Salt-film limit on a rotating wafer: what "migration is suppressed" does

The law and the assumption

A copper wafer is dissolved anodically while it rotates in a bath. Once the dissolved copper ions are saturated at the surface, the recession rate is set by how fast they leave:

v₀ = 0.62 (M/ρ) D^(2/3) ν^(−1/6) ω^(1/2) (c_sat − c_bulk)

Here M/ρ is the molar volume of the metal, D the diffusivity of the product ion, ν the kinematic viscosity of the bath and ω the angular speed in rad/s. Concentrations are in moles per volume, and each ion carries one metal atom.

The ion valence z is absent because the electric field has been left out of the ion flux. This page puts the field back, to first order. In an aged bath with c_bulk = c_sat/2, the correction depends on the saturated surface value and the bulk value separately, as well as on their difference.

Premises kept throughout
- The flow is steady and laminar, as on a large rotating disc, and the Schmidt number ν/D is high.
- Concentrations and potential in the diffusion layer depend on the distance y from the wafer alone.
- c_sat is fixed, and the volume flow caused by dissolution is left out.
- The solution is electrically neutral and ideal. All its ions have the same D, and the supporting acid consists of singly charged ions.
- Copper ions alone cross the wafer surface.

Where the assumption enters

Let y point into the liquid, and let a prime mean d/dy. Near the wafer the axial velocity is

w = −a ω^(3/2) ν^(−1/2) y²,

where a = 0.51023 is the wall coefficient of von Kármán's disc flow. With the potential Φ written as ψ = FΦ/(RT), the flux of ion i along y is

N_i = −D c_i′ − z_i D c_i ψ′ + w c_i.

The three terms are diffusion, migration and convection. Suppressing migration means deleting the middle term for copper. The copper balance is then

D c″ = w c′.

Its solution has c′ proportional to exp(−(y/ℓ)³), with

ℓ³ = 3 D ν^(1/2) / (a ω^(3/2)).

Integrate c′ from the wafer to the bulk and write Δc = c_sat − c_bulk. The flux at the wafer is

N₀ = D Δc/δ, with δ = ℓ Γ(4/3).

Inserting ℓ gives the prefactor (a/3)^(1/3)/Γ(4/3) = 0.6204. Multiplying N₀ by M/ρ gives v₀.

Putting the field back

Step 1: find the field. Multiply each flux by z_i and add. Neutrality, Σ z_i c_i = 0, removes the diffusion and convection terms:

i/F = −D S_loc ψ′, with S_loc = Σ z_i² c_i.

Charge conservation makes the current density i the same at every y in the layer. At the wafer i = zFN, where N is the copper flux there. Hence

−ψ′ = zN/(D S_loc).

The field points away from the anode and pushes the positive copper ions outward.

Step 2: decide what may be held constant. Let S be the bulk value of S_loc. The small parameter is z² c_sat/S.

Add the balances of all the ions. Neutrality cancels the migration term, so the total concentration T obeys D T″ = w T′, with wall flux N. At leading order T therefore exceeds its bulk value by c − c_bulk. Since S_loc = T + (z² − 1)c, it follows that

S_loc − S = z² (c − c_bulk).

Relative to S, this is of first order in the small parameter. It multiplies a migration flux that is already of first order, so it enters the result at second order. To first order the migration flux of copper is

u c, with u = z² N₀/S.

The field thus acts on copper like a constant outward drift velocity u.

Step 3: solve the copper balance with the drift. It becomes

D c″ = (w + u) c′,

so c′ is proportional to exp(−(y/ℓ)³ + uy/D). Let β = uℓ/D and define

J(β) = ∫₀^∞ exp(−x³ + βx) dx.

The total wall flux is diffusion plus migration:

N = D Δc/(ℓ J(β)) + u c_sat.

For small β, J(β) = Γ(4/3) + β Γ(2/3)/3. Also β = z² Δc/(S Γ(4/3)). Expanding the first term gives

N/N₀ = 1 + (z²/S) [c_sat − K Δc],

K = Γ(2/3)/(3 Γ(4/3)²) = 0.566.

The first correction

The result can be written with a weighted mean concentration:

v = v₀ (1 + η)
η = z² c*/S
c* = (1 − K) c_sat + K c_bulk

The two parts of η have opposite signs. Migration adds u c_sat at the wafer. The same drift carries copper into the layer and makes the concentration gradient at the wafer less steep, which removes part of the gain. Keeping the wall term alone would give z² c_sat/S, which is too large whenever c_bulk is below c_sat.

Two limits help with checking the formula:
- For a stagnant film of fixed thickness, the factor exp(−x³) is replaced by 1 up to x = 1 and by 0 beyond. The two integrals become 1 and 1/2, so K = 1/2 and c* is the plain average of the two concentrations.
- As c_bulk approaches c_sat, η approaches z² c_sat/S. At equal diffusivities this is the transport number of copper in the bath, meaning the share of the current it carries when the composition is uniform.

Size in the aged bath

The bath is a model. The wafer turns at 10 rad/s, and c_bulk = c_sat/2. The assumed parameters are:
- product valence z = 2
- c_sat = 500 mol/m³
- concentration of the acid's singly charged cation, p = 5000 mol/m³
- common diffusivity D = 5 × 10⁻¹⁰ m²/s
- kinematic viscosity ν = 2 × 10⁻⁶ m²/s
- molar volume of the metal M/ρ = 7 cm³/mol

Neutrality fixes the concentration of the singly charged anion at p + z c_bulk. Adding the three contributions gives

S = 2p + z(z + 1) c_bulk = 11500 mol/m³.

The weighted mean is c* = 358 mol/m³. The correction is then

η = 12.5 %.

The recession rate rises from v₀ = 19.3 nm/s to v = 21.7 nm/s. The wall term alone would have suggested an increase of 17.4 %.

Ageing changes the correction as follows, with p and c_sat held fixed:
- c_bulk = 0: v₀ = 38.5 nm/s, η = 8.68 %
- c_bulk = c_sat/2: v₀ = 19.3 nm/s, η = 12.5 %
- c_bulk = 3c_sat/4: v₀ = 9.64 nm/s, η = 14.0 %

Along this list v₀ falls while η rises. The diffusive flux scales with the difference Δc, whereas c* grows with the copper already in the bath.

The correction η rises and the wall term z² c_sat/S falls as the bath ages, until the two meet at c_bulk = c_sat. The gap between them, widest in the fresh bath, is the part of the gain lost to the less steep concentration gradient at the wafer. Both are plotted against c_bulk/c_sat, with z = 2, c_sat = 500 mol/m³ and p = 5000 mol/m³ held fixed.

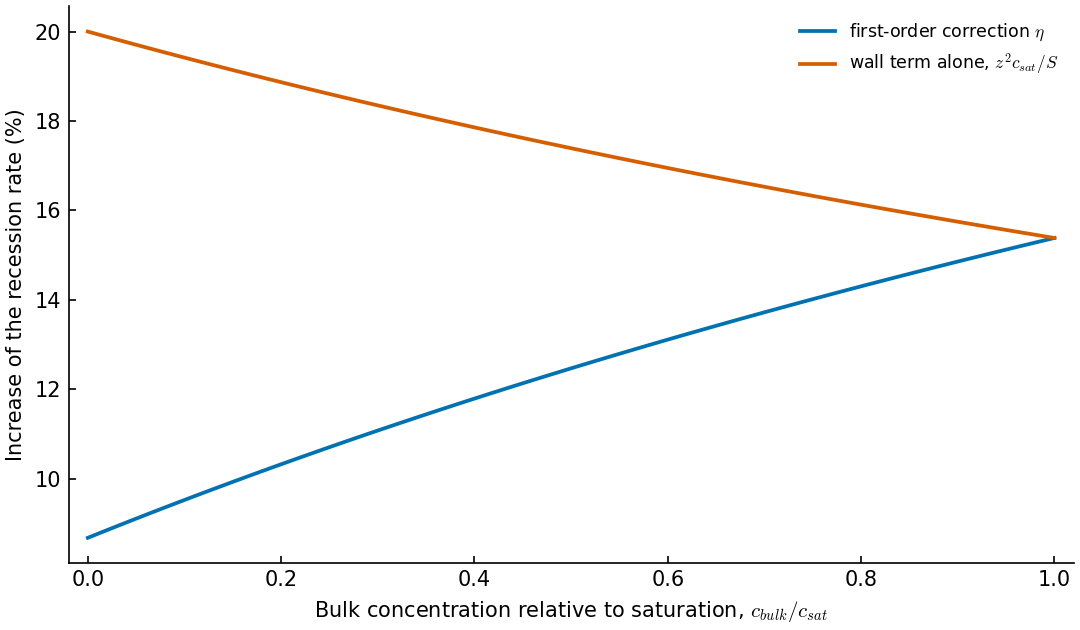

What this changes when you use the law

Valence. With the field included, the rate depends on z. For a singly charged product at the same p, c_sat and c_bulk, S becomes 2p + 2c_bulk and η is 3.41 %, compared with 12.5 % for z = 2.

Rotation plots. η contains neither ω nor ν. A plot of v against ω^(1/2) therefore remains a straight line through the origin, and its straightness does not show that migration is suppressed.

Fitted diffusivity. The slope is larger by the factor 1 + η. If you know c_sat and c_bulk and extract D with the uncorrected law, you obtain D(1 + η)^(3/2). In the model bath this is 1.19 times the diffusivity that was put in.

Supporting acid. To reach a chosen η, the bath needs S = z² c*/η. For η = 1 % at the same copper concentrations, p would have to be 7.09 × 10⁴ mol/m³, which is 14.2 times the assumed value.

The correction holds to first order in z² c_sat/S, under the premises listed at the top. In the limit of S much larger than z² c_sat, η tends to zero and the valence-free law returns.